## The separable denominator behind the linear rank of first-order doubles

### Where the assumption enters

Take a closed-shell Hartree–Fock reference $\Phi_0$ with $o$ occupied orbitals $i,j$ and $v$ virtual orbitals $a,b$, all real and canonical, and use atomic units. Label pairs by $p=(ia)$ and $q=(jb)$. The diagonal matrix $\Delta$ holds the gaps $\Delta_p=\varepsilon_a-\varepsilon_i$, all taken to be positive. The integrals are defined throughout by the fitted form $V_{pq}=(ia|jb)=(BB^{\mathsf T})_{pq}$, where the real matrix $B$ has $N_{\rm aux}$ columns.

With spin-summed excitation operators $E_{ai}$, the first-order Møller–Plesset function is $\frac12\sum_{pq}t_{pq}E_{ai}E_{bj}\Phi_0$. The matrix $T=-t$, of dimension $ov$, obeys

$$
T_{pq}=\frac{V_{pq}}{\Delta_p+\Delta_q},\qquad\text{or}\qquad \Delta T+T\Delta=BB^{\mathsf T}. \tag{1}
$$

Writing the denominator as a Laplace integral gives

$$
T=\int_0^\infty \left(e^{-s\Delta}B\right)\left(e^{-s\Delta}B\right)^{\mathsf T}ds . \tag{2}
$$

The integrand is positive semidefinite, so $t$ is negative semidefinite. Let $\lambda_1\ge\lambda_2\ge\dots\ge0$ be the eigenvalues of $T$ and $u_l$ its normalised eigenvectors. By the Eckart–Young theorem, keeping the $k$ largest eigenvalues gives the best approximation of rank $k$ in the Frobenius norm. For any trial doubles function with error $\delta\Psi$, the Hylleraas functional exceeds the second-order energy by $\langle\delta\Psi|H_0-E_0|\delta\Psi\rangle$, where $H_0$ is the sum of Fock operators and $E_0$ its eigenvalue for $\Phi_0$. This excess is quadratic in the error and non-negative, because $H_0-E_0$ has the eigenvalues $\Delta_p+\Delta_q>0$ on the doubles.

The rank bound needs a further assumption: **the denominator is a sum of $n_g$ separable terms, with $n_g$ independent of system size.** A quadrature of Eq. (2) with nodes $s_g$ and weights $w_g>0$ has this form and gives

$$
t\approx-\sum_{g=1}^{n_g}w_gB_gB_g^{\mathsf T},\qquad B_g=e^{-s_g\Delta}B . \tag{3}
$$

The sum has rank at most $n_gN_{\rm aux}$. If $o$, $v$ and $N_{\rm aux}$ are proportional to system size, this bound grows linearly while $ov$ grows quadratically.

To see what is assumed, take positive gaps $x_1,\dots,x_m$ and form the Cauchy determinant

$$
\det\left[\frac1{x_p+x_q}\right]=\frac{\prod_{p<q}(x_p-x_q)^2}{\prod_{p,q}(x_p+x_q)} . \tag{4}
$$

It is nonzero for distinct gaps, so the matrix has rank $m$. With more than $n_g$ distinct gaps, no sum of $n_g$ separable terms equals the denominator, and the rank bound belongs to the approximation (3) and need not hold for $t$.

### Dropping the assumption

The rank argument uses separability and not the exponential shape of the factors. We may therefore choose factors that leave a remainder in closed form. Fix an energy $\mu>0$ and define $r(x)=(x-\mu)/(x+\mu)$. From $(x+\mu)(y+\mu)-(x-\mu)(y-\mu)=2\mu(x+y)$ follows

$$
\frac1{x+y}=\frac{2\mu}{(x+\mu)(y+\mu)}+\frac{r(x)\,r(y)}{x+y}.
$$

Insert this identity repeatedly into its own last term and multiply by $V_{pq}$. With the diagonal matrix $R=r(\Delta)$,

$$
T=T^{[n_g]}+R^{n_g}TR^{n_g},\qquad T^{[n_g]}=\sum_{g=0}^{n_g-1}C_gC_g^{\mathsf T},\qquad C_g=\sqrt{2\mu}\,R^g(\Delta+\mu)^{-1}B . \tag{5}
$$

The matrix $T^{[n_g]}$ has the separable form and rank at most $n_gN_{\rm aux}$. Its **first correction** is the next term, $C_{n_g}C_{n_g}^{\mathsf T}$, which is positive semidefinite and adds at most $N_{\rm aux}$ to the rank. For $n_g=1$ it multiplies each element by $1+r(\Delta_p)r(\Delta_q)$.

A one-point Laplace rule leads to the same term. With $s_1=1/(2\mu)$ and $w_1=e/(2\mu)$, the rule reproduces the value and slope of $1/(x+y)$ at $x=y=\mu$. Put $z=(x+y-2\mu)/(2\mu)=r(x)+r(y)+O(r^2)$. The ratio of $1/(x+y)$ to the rule is then

$$
\frac{e^z}{1+z}=1+\tfrac12r(x)^2+\tfrac12r(y)^2+r(x)r(y)+O(r^3).
$$

To this order the two squares rescale the factors without changing the rank, and the product $r(x)r(y)$ is the correction found above.

Now choose $\mu=\sqrt{\Delta_{\min}\Delta_{\max}}$. The largest element of $R$ in magnitude is

$$
\rho=\frac{\sqrt\kappa-1}{\sqrt\kappa+1}<1,\qquad \kappa=\frac{\Delta_{\max}}{\Delta_{\min}} .
$$

The remainder in Eq. (5) has spectral norm at most $\rho^{2n_g}\lambda_1$, and $T^{[n_g]}$ has at most $n_gN_{\rm aux}$ nonzero eigenvalues. Weyl's inequality gives

$$
\lambda_{n_gN_{\rm aux}+1}\le\rho^{2n_g}\lambda_1 . \tag{6}
$$

The eigenvalues that the assumption sets to zero thus lie below a geometric sequence. For $0<\eta<1$ and $\rho>0$, at most $N_{\rm aux}\lceil\ln\eta/(2\ln\rho)\rceil$ eigenvalues exceed $\eta\lambda_1$. The rank at a fixed relative threshold remains at most linear in system size, provided that $\kappa$ stays bounded.

### Block counting for separated H₂ molecules

Consider $n$ identical model H₂ molecules, so far apart that orbital products and interactions between them vanish. Assume that each has one occupied orbital, three virtual orbitals with distinct gaps $\Delta_a$, and one auxiliary function with nonzero factor elements $\beta_a$. Then $ov=3n^2$ and $N_{\rm aux}=n$.

In orbitals localised on the molecules, the $3n(n-1)$ rows of $T$ with $i$ and $a$ on different molecules vanish. The others form $n$ identical blocks

$$
T_{ab}=\frac{\beta_a\beta_b}{\Delta_a+\Delta_b}.
$$

By Eq. (4) each block has rank 3, so the full matrix has rank $3n$. One separable term gives rank $n$, and two give rank $2n$. From here on, matrices and eigenvalues refer to one block.

Let $c$ be the single column of $C_0$, with $c_a=\sqrt{2\mu}\,\beta_a/(\Delta_a+\mu)$. Count orders in $\rho$ with $\mu$, $c$ and $R/\rho$ held fixed. Equation (5) gives

$$
T=cc^{\mathsf T}+(Rc)(Rc)^{\mathsf T}+O(\rho^4).
$$

The first term has the eigenvalue $|c|^2$ and a two-dimensional null space. Split $Rc=\bar r\,c+d$, where $\bar r=c^{\mathsf T}Rc/|c|^2$ and $d$ is orthogonal to $c$. Projected on the null space, the perturbation is $dd^{\mathsf T}$. First-order degenerate perturbation theory yields

$$
\lambda_1=|c|^2(1+\bar r^2)+O(\rho^4),\qquad \lambda_2=|d|^2+O(\rho^4),\qquad u_2=\frac{d}{|d|}+O(\rho^2). \tag{7}
$$

To leading order, $\lambda_2/\lambda_1=|d|^2/|c|^2$ is the variance of $r(\Delta_a)$ under the weights $c_a^2/|c|^2$. The third eigenvalue is $O(\rho^4)$ by Eq. (6).

### The energy carried by the discarded eigenvalues

Amplitudes joining different molecules have no source term and vanish at the minimum of the Hylleraas functional. Within a molecule, trial amplitudes $-X$ with $X$ symmetric give

$$
J[X]=2\operatorname{tr}(\Delta X^2)-2\operatorname{tr}(VX).
$$

By Eq. (1), with the second-order energy per molecule $e_2=-\operatorname{tr}(VT)$,

$$
J[X]-e_2=2\operatorname{tr}\left[\Delta(X-T)^2\right]. \tag{8}
$$

Let the columns of $U$ be the $k$ leading eigenvectors, and set $X=UYU^{\mathsf T}$. Stationarity in $Y$ requires

$$
(U^{\mathsf T}\Delta U)\,Y+Y\,(U^{\mathsf T}\Delta U)=U^{\mathsf T}VU .
$$

Projecting Eq. (1) on $U$ shows that $Y=\operatorname{diag}(\lambda_1,\dots,\lambda_k)$ is a solution, and it is unique because $U^{\mathsf T}\Delta U$ is positive definite. The minimum in the kept subspace therefore lies above $e_2$ by

$$
\delta e_k=2\sum_{l>k}\lambda_l^2\,u_l^{\mathsf T}\Delta u_l,\qquad \delta e_1=2|d|^2\,d^{\mathsf T}\Delta d+O(\rho^6). \tag{9}
$$

For $k=1$ the discarded part of $T$ is of order $\rho^2$, and discarding it raises the Hylleraas energy $J$ by an amount of order $\rho^4$.

### Size of the correction

Assume gaps of 1.2, 1.8 and 2.7 hartree, and factor elements $\beta_a$ of 0.4, 0.3 and 0.2 hartree$^{1/2}$. All numbers below belong to this model. The parameters give $\mu$ = 1.80 hartree, $\rho$ = 0.200 and $e_2$ = −0.0277 hartree.

| Quantity | Eqs. (7) and (9) | Diagonalisation |
|---|---|---|
| $\lambda_1$ | 0.09746 | 0.09757 |
| $\lambda_2$ | 0.001498 | 0.001488 |
| $\delta e_1$ (hartree) | 9.25 × 10⁻⁶ | 9.15 × 10⁻⁶ |

The largest relative difference between the leading formulas and diagonalisation is 1.1%. The ratios $\lambda_2/\lambda_1$ = 0.0152 and $\lambda_3/\lambda_1$ = 2.06 × 10⁻⁴ lie below the bounds 0.0400 and 0.00160 of Eq. (6).

The eigenvalue ratios $\lambda_2/\lambda_1$ and $\lambda_3/\lambda_1$, which one separable term would set to zero, are plotted against the largest gap $\Delta_{\max}$, with the other gaps held at 1.2 and 1.8 hartree, the $\beta_a$ unchanged and $\mu=\sqrt{\Delta_{\min}\Delta_{\max}}$ throughout. Both ratios are nonzero and stay below their bounds $\rho^2$ and $\rho^4$. As the gaps spread, the bound $\rho^2$ becomes loose, while the leading-order ratio $|d|^2/|c|^2$ remains much closer to $\lambda_2/\lambda_1$.

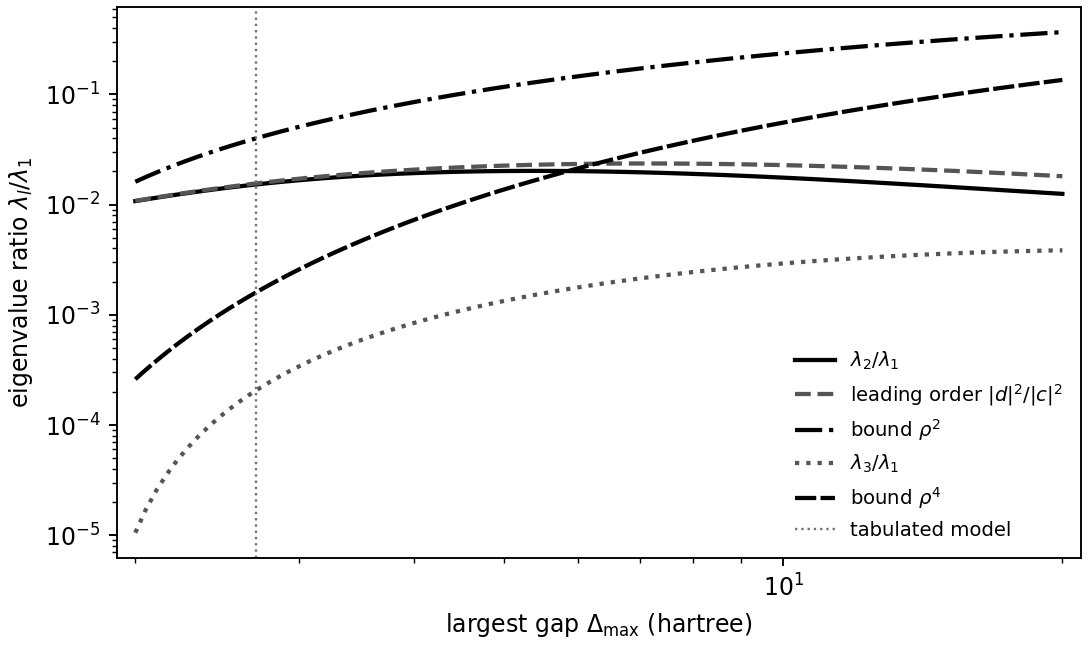

Equation (8) gives the errors in the Hylleraas energy of the separable forms and of the eigenvalue truncations:

| Trial matrix $X$ | Total rank | $\lVert X-T\rVert_F/\lVert T\rVert_F$ | $J[X]-e_2$ (hartree) |
|---|---|---|---|
| $T^{[1]}$ | $n$ | 0.0300 | 2.28 × 10⁻⁵ |
| One eigenvector per molecule | $n$ | 0.0152 | 9.15 × 10⁻⁶ |
| $T^{[2]}$ | $2n$ | 0.00120 | 3.65 × 10⁻⁸ |
| Two eigenvectors per molecule | $2n$ | 2.06 × 10⁻⁴ | 1.77 × 10⁻⁹ |

At each rank the eigenvalue truncation has the smaller Frobenius error, as the Eckart–Young theorem requires, and for these parameters it also has the smaller energy error.

The $2n$ eigenvalues beyond the one-term rank bound amount to a relative amplitude error of 1.52% and carry 0.0330% of the second-order energy. Both fractions are independent of $n$, since the blocks are identical. The total energy error is $n\,\delta e_1$, so the rank-$n$ truncation meets a tolerance of 0.001 hartree up to $n$ = 109 molecules.